\section*{The ohmic drop across a symmetric p-i-n plasma}

A p-i-n diode consists of a lightly doped base between a heavily doped $p^+$ emitter (the anode) and a heavily doped $n^+$ emitter (the cathode). The base occupies $-d\le x\le d$, with the anode at $x=-d$, so that $d$ is its half-width and $W=2d$ its width. It has permittivity $\varepsilon$, intrinsic density $n_i$ and a uniform density $N_D$ of ionised donors. The electron and hole densities are $n$ and $p$, the electrostatic potential is $\psi$, and a prime denotes differentiation with respect to $x$. The field $E=-\psi'$ and the current densities $J_n$, $J_p$ and $J=J_n+J_p$ are counted positive towards increasing $x$, so that forward current means $J>0$. The elementary charge is $q$, Boltzmann's constant is $k$, and $V_T=kT/q$.

The forward-biased diode is described by five premises.
\begin{enumerate}
\item[(P1)] The state is steady, one-dimensional and isothermal. The carriers obey Boltzmann statistics and move by drift and diffusion, with constant mobilities $\mu_n$, $\mu_p$ and diffusion coefficients $\mu_nV_T$, $\mu_pV_T$.
\item[(P2)] The base is quasi-neutral and in high injection: the carrier densities are far above $N_D$ and $n_i$, and we set $n=p$. This mixture of electrons and holes is called the plasma.
\item[(P3)] Pairs recombine at the rate $p/\tau$ per unit volume, with a constant lifetime $\tau$.
\item[(P4)] The emitters are ideal. No electron current enters the anode and no hole current enters the cathode, so $J_n(-d)=0$ and $J_p(d)=0$. The junction layers have zero width and contain no recombination.
\item[(P5)] The mobilities are equal, $\mu_n=\mu_p=\mu$.
\end{enumerate}
Problems 1 to 5 use all five premises. Problem 6 drops (P5) in order to define an averaged mobility, Problem 7 fixes the width from the blocking voltage, and Problem 8 treats a model 4H-SiC diode.

\subsection*{Problem 1. Field and transport equation}

Express the field in the plasma through $J$ and $p$, and find the differential equation obeyed by $p(x)$.

\paragraph{Solution.}
Write $D=\mu V_T$. With $n=p$ the drift-diffusion currents are
\begin{equation}\label{eq:dd}
J_n=q\mu pE+qDp',\qquad J_p=q\mu pE-qDp'.
\end{equation}
In the steady state the continuity equations read
\begin{equation}\label{eq:cont}
J_n'=\frac{qp}{\tau},\qquad J_p'=-\frac{qp}{\tau}.
\end{equation}
Their sum shows that $J$ is independent of $x$. In the sum of the two currents \eqref{eq:dd} the diffusion terms cancel, which leaves
\begin{equation}\label{eq:field}
E=\frac{J}{2q\mu p}.
\end{equation}
This is Ohm's law with the local conductivity $2q\mu p$. The conductivity is set by the injected carriers, and this dependence is called conductivity modulation.

Inserting \eqref{eq:field} into \eqref{eq:dd} eliminates the field:
\begin{equation}\label{eq:split}
J_n=\frac{J}{2}+qDp',\qquad J_p=\frac{J}{2}-qDp'.
\end{equation}
Either of the equations \eqref{eq:cont} now gives the ambipolar diffusion equation
\begin{equation}\label{eq:amb}
p''=\frac{p}{L_a^2},\qquad L_a=\sqrt{D\tau},
\end{equation}
where $L_a$ is the ambipolar diffusion length. The equation is linear although the drift terms contain the product $pE$, because \eqref{eq:field} makes that product constant across the base.

\subsection*{Problem 2. Plasma profile and stored charge}

Solve \eqref{eq:amb} for ideal emitters, using the reduced half-width
\begin{equation}\label{eq:u}
u=\frac{d}{L_a}.
\end{equation}
Find the densities at the centre and at the edges of the base, and the hole charge stored per unit area.

\paragraph{Solution.}
By \eqref{eq:split}, the conditions $J_n(-d)=0$ and $J_p(d)=0$ fix the slopes at the two ends:
\begin{equation}\label{eq:bc}
p'(-d)=-\frac{J}{2qD},\qquad p'(d)=\frac{J}{2qD}.
\end{equation}
The general solution of \eqref{eq:amb} is $p=p_0\cosh(x/L_a)+p_1\sinh(x/L_a)$. The sum of the two conditions gives $p_1\cosh u=0$, so $p_1=0$ and the profile is even. The second condition then gives $p_0$:
\begin{equation}\label{eq:profile}
p(x)=p_0\cosh\frac{x}{L_a},\qquad p_0=\frac{JL_a}{2qD\sinh u}.
\end{equation}
The density has its minimum $p_0$ at the centre and rises to the edge value
\begin{equation}\label{eq:edge}
p_e=p(\pm d)=p_0\cosh u=\frac{Jd}{2qD\,u\tanh u}.
\end{equation}
The high-injection premise holds throughout the base if it holds at the minimum, that is, if $p_0$ is far above $N_D$ and $n_i$.

The stored hole charge per unit area is
\begin{equation}\label{eq:charge}
Q=q\int_{-d}^{d}p\,\mathrm{d}x=2qp_0L_a\sinh u=\frac{JL_a^2}{D}=J\tau .
\end{equation}
The same relation follows from integrating the first of the equations \eqref{eq:cont} across the base, since $J_n$ rises from $0$ at the anode to $J$ at the cathode. With ideal emitters the whole current is therefore spent on recombination in the base. The mean density is $\bar p=J\tau/(2qd)$.

\subsection*{Problem 3. The ohmic drop}

Calculate the voltage across the base, $V_M=\psi(-d)-\psi(d)$, and determine how it depends on the current. Find what share of $V_M$, and what share of $Q$, belongs to a central slab $|x|\le a$ with $a\le d$.

\paragraph{Solution.}
Insert the profile \eqref{eq:profile} into \eqref{eq:field}. The current cancels, and $D/\mu=V_T$ gives
\begin{equation}\label{eq:Ex}
E(x)=\frac{V_T}{L_a}\,\frac{\sinh u}{\cosh(x/L_a)}.
\end{equation}
The field is largest at the centre, where the plasma is thinnest. With $y=x/L_a$,
\begin{equation}\label{eq:VMint}
V_M=\int_{-d}^{d}E\,\mathrm{d}x=V_T\sinh u\int_{-u}^{u}\frac{\mathrm{d}y}{\cosh y}.
\end{equation}
The substitution $t=\sinh y$, for which $\mathrm{d}t=\cosh y\,\mathrm{d}y$ and $\cosh^2y=1+t^2$, turns the integral into
\begin{equation}\label{eq:gd}
\int_{-u}^{u}\frac{\mathrm{d}y}{\cosh y}=\int_{-\sinh u}^{\sinh u}\frac{\mathrm{d}t}{1+t^2}=2\arctan(\sinh u).
\end{equation}
Under (P1) to (P5), and for any $u>0$, the ohmic drop is thus
\begin{equation}\label{eq:VM}
\boxed{V_M=\frac{2kT}{q}\,\sinh u\,\arctan(\sinh u).}
\end{equation}
We abbreviate it as $V_M=2V_Tf(u)$, with $f(u)=\sinh u\,\arctan(\sinh u)$. Both factors of $f$ are positive and increasing, so $V_M$ increases with $u$.

The drop is independent of $J$. Multiplying the current by any factor multiplies the density, and with it the conductivity, by the same factor at every point, so the field is unchanged. The resistance of unit area of the base, $V_M/J$, falls as $1/J$. Width, mobility and lifetime enter $V_M$ through the single combination $u$.

Restricting the integrals in \eqref{eq:VMint} and \eqref{eq:charge} to $|x|\le a$ gives the shares
\begin{equation}\label{eq:share}
\frac{V(a)}{V_M}=\frac{\arctan[\sinh(a/L_a)]}{\arctan(\sinh u)},\qquad
\frac{Q(a)}{Q}=\frac{\sinh(a/L_a)}{\sinh u}.
\end{equation}
As $u\to\infty$ at fixed $a/L_a$, the first share tends to a positive constant and the second to zero. In a long base the voltage is concentrated within a few diffusion lengths of the centre, while the charge lies near the emitters.

\subsection*{Problem 4. Short and long bases}

Find the behaviour of $V_M$ (a) for small $u$ and (b) for large $u$, and show that the two leading terms bound $V_M$ for every $u>0$. (c) Find the logarithmic sensitivity of $V_M$ to the lifetime at fixed $d$, $\mu$ and $T$.

\paragraph{Solution.}
(a) Integrating the series $1/\cosh y=1-y^2/2+5y^4/24+\dots$ in \eqref{eq:gd} gives the expansion of the arctangent, so that
\begin{equation}
f(u)=\Bigl(u+\frac{u^3}{6}+\frac{u^5}{120}+\dots\Bigr)\Bigl(u-\frac{u^3}{6}+\frac{u^5}{24}-\dots\Bigr).
\end{equation}
The terms in $u^4$ cancel, and the coefficient of $u^6$ is $\frac1{24}-\frac1{36}+\frac1{120}=\frac1{45}$. Hence
\begin{equation}\label{eq:small}
V_M=\frac{2kT}{q}\,u^2\Bigl[1+\frac{u^4}{45}+O(u^6)\Bigr]\qquad(u\to0).
\end{equation}
The leading term is the drop across a base in which the charge $Q$ is spread uniformly:
\begin{equation}
\frac{2dJ}{2q\mu\bar p}=\frac{2d^2}{\mu\tau}=2V_Tu^2.
\end{equation}
The Cauchy--Schwarz inequality, applied to the functions $\sqrt{\cosh y}$ and $1/\sqrt{\cosh y}$, gives
\begin{equation}
4f(u)=\int_{-u}^{u}\cosh y\,\mathrm{d}y\int_{-u}^{u}\frac{\mathrm{d}y}{\cosh y}>(2u)^2.
\end{equation}
The inequality is strict because the two functions are not proportional. The sagging profile therefore has a larger drop than a uniform one holding the same charge.

(b) Put $z=1/\sinh u$. Then $\arctan(\sinh u)=\pi/2-\arctan z$, and
\begin{equation}\label{eq:rem}
\frac{V_M}{V_T}=\pi\sinh u-2+r,\qquad r=2\Bigl(1-\frac{\arctan z}{z}\Bigr).
\end{equation}
Integrating $1-t^2<1/(1+t^2)<1$ from $0$ to $z$ gives $z-z^3/3<\arctan z<z$, so the remainder obeys
\begin{equation}\label{eq:rbound}
0<r<\frac{2}{3\sinh^2u}.
\end{equation}
Since $2\sinh u=e^u-e^{-u}$, it follows that
\begin{equation}\label{eq:large}
V_M=\frac{\pi kT}{2q}\,e^{u}-\frac{2kT}{q}+V_T\,O(e^{-u})\qquad(u\to\infty).
\end{equation}
The exponential growth comes from the central density, which by \eqref{eq:profile} falls as $e^{-u}$ at fixed $J$, $D$ and $L_a$.

For every $u>0$ we have $\arctan(\sinh u)<\pi/2$ and $\sinh u<e^u/2$. Together with part (a), these inequalities give
\begin{equation}\label{eq:bounds}
\frac{2kT}{q}\,u^2<V_M<\frac{\pi kT}{2q}\,e^u .
\end{equation}

(c) The derivative of $f$ is
\begin{equation}\label{eq:df}
\frac{\mathrm{d}f}{\mathrm{d}u}=\cosh u\,\arctan(\sinh u)+\tanh u .
\end{equation}
At fixed $d$ and $D$, $u$ is proportional to $\tau^{-1/2}$, so
\begin{equation}\label{eq:sens}
\frac{\partial\ln V_M}{\partial\ln\tau}=-\frac{u}{2}\Bigl[\coth u+\frac{1}{\cosh u\,\arctan(\sinh u)}\Bigr].
\end{equation}
This tends to $-1$ for small $u$, in agreement with $V_M\to2d^2/(\mu\tau)$, and behaves as $-u/2$ for large $u$.

The ohmic drop $V_M$, in units of $V_T$, is plotted on a logarithmic scale against $u$ together with the two bounds \eqref{eq:bounds}; in these units the curves depend on no other parameter. The drop follows the short-base form up to about $u=1$, where that form is 1.7\,\% too low, and then crosses over to the long-base form, which is only 2.4\,\% too high at $u=4$. The vertical line marks the model diode of Problem 8, with $u=3$, for which the growth is already close to exponential.

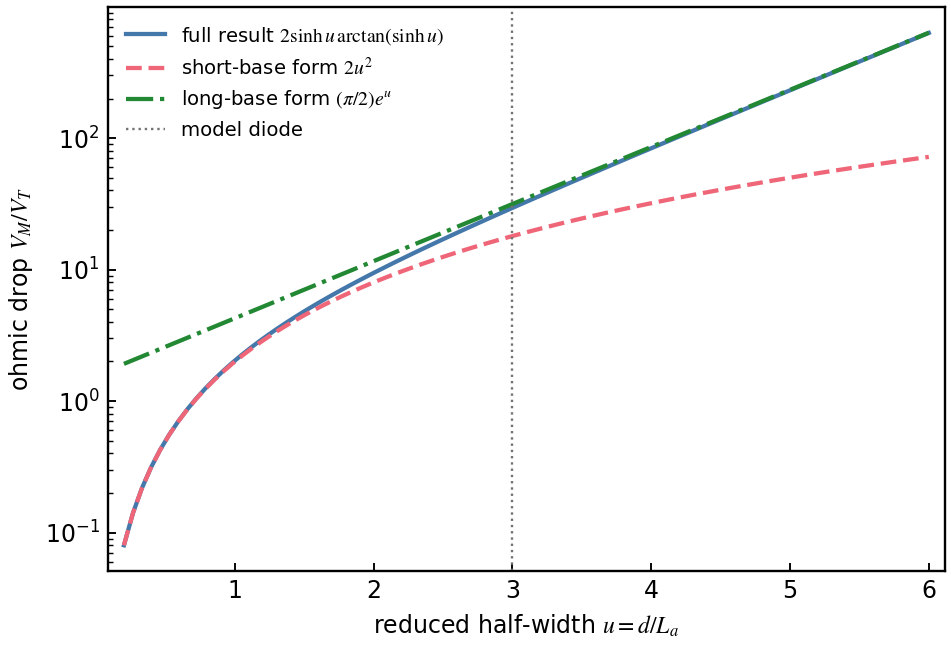

\subsection*{Problem 5. The terminal voltage}

Suppose in addition that the quasi-Fermi potential of the holes is constant from the anode contact to $x=-d$, and that of the electrons from $x=d$ to the cathode contact. Find the forward voltage $V_F$ at the terminals. Show that at fixed $J$, $d$, $\mu$ and $T$ it has a single minimum as a function of the lifetime.

\paragraph{Solution.}
Choose the zero of $\psi$ so that $-q\psi$ is the intrinsic level in the base. The quasi-Fermi potentials $\phi_p$ and $\phi_n$ are then defined by
\begin{equation}
p=n_i\,e^{(\phi_p-\psi)/V_T},\qquad n=n_i\,e^{(\psi-\phi_n)/V_T}.
\end{equation}
By the added premise, $V_F=\phi_p(-d)-\phi_n(d)$. Solving for the two potentials and using $n(d)=p(d)$ gives
\begin{equation}\label{eq:VFgen}
V_F=V_T\ln\frac{p(-d)\,p(d)}{n_i^2}+\psi(-d)-\psi(d).
\end{equation}
The first term is the junction voltage $V_J$. For the symmetric plasma,
\begin{equation}\label{eq:VF}
V_F=V_J+V_M,\qquad V_J=2V_T\ln\frac{p_e}{n_i}.
\end{equation}
Inserting \eqref{eq:edge} and \eqref{eq:VM} separates the current from the lifetime:
\begin{equation}\label{eq:VFg}
V_F=2V_T\Bigl[\ln\frac{Jd}{2qDn_i}+g(u)\Bigr],\qquad g(u)=f(u)-\ln(u\tanh u).
\end{equation}
At fixed $u$ the current is therefore proportional to $\exp(V_F/2V_T)$. The ohmic drop shifts this characteristic along the voltage axis and leaves its logarithmic slope unchanged.

A longer lifetime lowers $V_M$, but it raises $p_e$ and hence $V_J$. By \eqref{eq:df}, the two changes balance where
\begin{equation}\label{eq:opt}
\frac{\mathrm{d}g}{\mathrm{d}u}=\cosh u\,\arctan(\sinh u)+\tanh u-\frac1u-\frac{2}{\sinh2u}=0 .
\end{equation}
Each of the four terms, taken with its sign, increases with $u$. Their sum runs from $-\infty$ at $u\to0$ to $+\infty$ at $u\to\infty$. There is thus a single root, and it is the minimum of $g$. Numerical solution gives $u_*=0.886$, where $V_M=1.59\,V_T$. The corresponding lifetime is $\tau_*=d^2/(Du_*^2)$.

\subsection*{Problem 6. The averaged mobility}

Drop (P5) and keep (P1) to (P4). Find the single mobility $\mu$ that reproduces the diffusion length of a base with $\mu_n\ne\mu_p$. Calculate the voltage across that base, and compare its ohmic part with \eqref{eq:VM} at the same $u$.

\paragraph{Solution.}
Define the asymmetry $B=(\mu_n-\mu_p)/(\mu_n+\mu_p)$, for which $|B|<1$. The currents are $J_n=q\mu_n(pE+V_Tp')$ and $J_p=q\mu_p(pE-V_Tp')$. Their sum gives
\begin{equation}\label{eq:Egen}
E=\frac{J}{q(\mu_n+\mu_p)p}-BV_T\frac{p'}{p}.
\end{equation}
The first term is the ohmic field. The second is the Dember field, which offsets the net current carried by the unequal diffusion of the two species. Eliminating $E$ from the currents gives
\begin{equation}\label{eq:splitgen}
J_n=\frac{1+B}{2}J+qDp',\qquad J_p=\frac{1-B}{2}J-qDp',
\end{equation}
where $D=\mu V_T$ now contains the harmonic mean
\begin{equation}\label{eq:mu}
\mu=\frac{2\mu_n\mu_p}{\mu_n+\mu_p}=\frac{1-B^2}{2}\,(\mu_n+\mu_p).
\end{equation}
The continuity equations lead again to \eqref{eq:amb}. We take \eqref{eq:mu} as the averaged mobility: at a given lifetime it reproduces $L_a$, and hence $u$.

The emitter conditions become $p'(\mp d)=\mp(1\pm B)J/(2qD)$. With $p_0$ from \eqref{eq:profile} and $y=x/L_a$, they are satisfied by
\begin{equation}\label{eq:pgen}
p=p_0(\cosh y-\kappa\sinh y),\qquad\kappa=B\tanh u .
\end{equation}
The odd term adds no charge, so $Q=J\tau$ still holds. The minimum lies at $\tanh y=\kappa$ and has the value $sp_0$, where $s=\sqrt{1-\kappa^2}$. The edge densities are $p(\mp d)=p_e(1\pm B\tanh^2u)$.

To integrate the ohmic field, multiply the numerator and denominator of $1/p$ by $\cosh y+\kappa\sinh y$. The odd part of the integrand drops out, and the substitution $t=s\sinh y$ gives
\begin{equation}
\int_{-u}^{u}\frac{\mathrm{d}y}{\cosh y-\kappa\sinh y}
=\int_{-u}^{u}\frac{\cosh y\,\mathrm{d}y}{1+s^2\sinh^2y}
=\frac2s\arctan(s\sinh u).
\end{equation}
By \eqref{eq:mu} the ohmic field equals $(1-B^2)J/(2q\mu p)$. Its integral is therefore
\begin{equation}\label{eq:VOhm}
V_\Omega=2V_T\,\frac{1-B^2}{s}\,\sinh u\,\arctan(s\sinh u).
\end{equation}
The Dember field integrates to $BV_T\ln[p(-d)/p(d)]$, that is,
\begin{equation}\label{eq:VD}
V_D=BV_T\ln\frac{1+B\tanh^2u}{1-B\tanh^2u}.
\end{equation}
The voltage across the base is $V_\Omega+V_D$, which reduces to \eqref{eq:VM} at $B=0$. Because $\sqrt{1-B^2}\le s\le1$, we have $(1-B^2)/s\le\sqrt{1-B^2}$ and $\arctan(s\sinh u)\le\arctan(\sinh u)$. Consequently
\begin{equation}\label{eq:ratio}
V_\Omega\le\sqrt{1-B^2}\;V_M .
\end{equation}
The symmetric formula with the averaged mobility is thus an upper bound on the ohmic drop. As $u\to\infty$, $s$ tends to $\sqrt{1-B^2}$ and both arctangents tend to $\pi/2$, so the ratio $V_\Omega/V_M$ tends to $\sqrt{1-B^2}$.

\subsection*{Problem 7. The width set by the blocking voltage}

Under reverse bias, let the base be fully depleted and carry the whole blocking voltage $V_B$, with the built-in voltage left out. The magnitude of the field is to reach a prescribed peak value $F_m$. Find the half-width, and the lifetime that corresponds to a chosen $u$.

\paragraph{Solution.}
The reverse field points towards the anode, so its magnitude is $F=-E$. In the depleted base Poisson's equation gives $F'=-qN_D/\varepsilon$. The magnitude falls linearly from $F_m$ at the anode to a value $F_1$ at the cathode, and
\begin{equation}
F_m-F_1=\frac{2qN_Dd}{\varepsilon},\qquad V_B=(F_m+F_1)\,d .
\end{equation}
Multiplying the first relation by $F_m+F_1$ and using the second yields
\begin{equation}\label{eq:width}
F_1=\sqrt{F_m^2-\frac{2qN_DV_B}{\varepsilon}},\qquad d=\frac{V_B}{F_m+F_1}.
\end{equation}
Full depletion requires $F_m^2\ge2qN_DV_B/\varepsilon$. From \eqref{eq:amb} and \eqref{eq:u}, the lifetime is
\begin{equation}\label{eq:tau}
\tau=\frac{d^2}{Du^2}=\frac{V_B^2}{\mu V_T\,u^2\,(F_m+F_1)^2}.
\end{equation}
If $N_D$ is adjusted so that $F_m$ and $F_1$ stay fixed, keeping the same $V_M$ at the same mobility and temperature requires a lifetime that grows as $V_B^2$.

\subsection*{Problem 8. A model 4H-SiC diode for 20 kV}

A model 4H-SiC diode blocks $V_B=20\,\mathrm{kV}$ and has $u=3$. It conducts $J=100\,\mathrm{A/cm^2}$ at $T=300\,\mathrm{K}$. For the band gap take the compiled value $E_g=3.26\,\mathrm{eV}$ (Deguchi 2016, temperature not stated), which the model adopts at $T$. The following are assumed parameters, and results that rest on them are results of the model:
\begin{itemize}
\item relative permittivity $\varepsilon/\varepsilon_0=10$ and peak field $F_m=1.5\,\mathrm{MV/cm}$;
\item donor density $N_D=2.0 \times 10^{14}\,\mathrm{cm^{-3}}$;
\item mobilities $\mu_n=900\,\mathrm{cm^2/(V\,s)}$ and $\mu_p=100\,\mathrm{cm^2/(V\,s)}$;
\item effective densities of states $N_c=2.0 \times 10^{19}\,\mathrm{cm^{-3}}$ and $N_v=3.0 \times 10^{19}\,\mathrm{cm^{-3}}$.
\end{itemize}
Using the averaged mobility, (a) find the width and the lifetime, (b) check the densities against the premises, (c) evaluate $V_M$ and its limiting forms, and (d) find the terminal voltage and the effect of a longer lifetime. (e) Compare with the result for separate mobilities.

\paragraph{Solution.}
(a) Equation \eqref{eq:width} gives $F_1=0.896\,\mathrm{MV/cm}$, so the base is fully depleted at $V_B$. The half-width is $d=83.5\,\mu\mathrm{m}$ and the width is $W=167\,\mu\mathrm{m}$. The averaged mobility \eqref{eq:mu} is $\mu=180\,\mathrm{cm^2/(V\,s)}$. With $V_T=25.85\,\mathrm{mV}$ this gives $D=4.65\,\mathrm{cm^2/s}$. The prescribed $u$ then corresponds to
\begin{equation}
L_a=27.8\,\mu\mathrm{m},\qquad\tau=1.66\,\mu\mathrm{s}.
\end{equation}

(b) Equations \eqref{eq:profile} and \eqref{eq:edge} give
\begin{equation}
p_0=1.86 \times 10^{16}\,\mathrm{cm^{-3}},\qquad p_e=1.88 \times 10^{17}\,\mathrm{cm^{-3}}.
\end{equation}
For Boltzmann statistics the intrinsic density is
\begin{equation}
n_i=\sqrt{N_cN_v}\,e^{-E_g/2kT}=1.0 \times 10^{-8}\,\mathrm{cm^{-3}}.
\end{equation}
The smallest plasma density is $93$ times $N_D$ and far above $n_i$, as high injection requires. The largest is below a tenth of both $N_c$ and $N_v$, in keeping with Boltzmann statistics.

By Gauss's law, the field \eqref{eq:Ex} implies a net charge density $\varepsilon E'$. Its ratio to the charge density of the holes is
\begin{equation}
\frac{\varepsilon|E'|}{qp}=\frac{\varepsilon V_T\sinh u}{qp_0L_a^2}\,\frac{|\sinh y|}{\cosh^3y}.
\end{equation}
The last factor is less than one and the prefactor equals $9.9 \times 10^{-6}$, so the solution is consistent with quasi-neutrality.

(c) With $\sinh u=10.02$ and $\arctan(\sinh u)=1.471$, equation \eqref{eq:VM} gives
\begin{equation}
V_M=29.48\,\frac{kT}{q}=0.762\,\mathrm{V}.
\end{equation}
This value is fixed by $u$ and $T$, and none of the assumed material parameters enters it.

The short-base form $2V_Tu^2$ gives $0.465\,\mathrm{V}$, which is $39\,\%$ too low. The long-base form $(\pi/2)V_Te^u$ gives $0.816\,\mathrm{V}$, which is $7.0\,\%$ too high. The two enclose $V_M$, as \eqref{eq:bounds} requires. By \eqref{eq:rem} and \eqref{eq:rbound}, the form $V_T(\pi\sinh u-2)$ lies below $V_M$, and the bound on the difference is $0.17\,\mathrm{mV}$.

The slab $|x|\le L_a$ is the central third of this base. By \eqref{eq:share} it takes $59\,\%$ of the drop while holding $12\,\%$ of the stored charge. An unmodulated base of the same width, conducting with $n=N_D$ and no holes, would drop $JW/(q\mu_nN_D)=57.9\,\mathrm{V}$ at the same current. The symmetric plasma lowers the drop by a factor of $76$.

(d) Equation \eqref{eq:VF} gives $V_J=3.01\,\mathrm{V}$ and
\begin{equation}
V_F=V_J+V_M=3.77\,\mathrm{V},
\end{equation}
of which the base takes $20\,\%$. The sensitivity \eqref{eq:sens} is $-1.61$. Doubling the lifetime reduces $u$ to $2.12$ and $V_M$ to $0.283\,\mathrm{V}$, less than half its former value.

The minimum of the terminal voltage lies at $\tau_*=19.1\,\mu\mathrm{s}$, where \eqref{eq:VFg} gives $V_F=3.13\,\mathrm{V}$. The edge density there is $8.9 \times 10^{17}\,\mathrm{cm^{-3}}$, still below a tenth of $N_c$ and $N_v$. The largest saving that a change of lifetime can bring in this model is therefore $0.64\,\mathrm{V}$.

(e) The assumed mobilities have $B=0.80$, so that $s=0.605$. The minimum density $sp_0$ is $56$ times $N_D$, and the base remains in high injection. Equations \eqref{eq:VOhm} and \eqref{eq:VD} give
\begin{equation}
V_\Omega=0.434\,\mathrm{V},\qquad V_D=0.045\,\mathrm{V}.
\end{equation}
The ratio $V_\Omega/V_M=0.569$ lies below the bound $\sqrt{1-B^2}=0.600$ of \eqref{eq:ratio}. By \eqref{eq:VFgen}, the unequal edge densities change the junction voltage by $V_T\ln(1-B^2\tanh^4u)=-26\,\mathrm{mV}$, and the terminal voltage becomes $3.46\,\mathrm{V}$.

For the model diode with $u=3$, the averaged mobility thus gives a base voltage of $V_M=0.762\,\mathrm{V}$ at any current for which the premises hold. It exceeds by $0.28\,\mathrm{V}$ the base voltage $V_\Omega+V_D=0.478\,\mathrm{V}$ obtained with the two separate mobilities.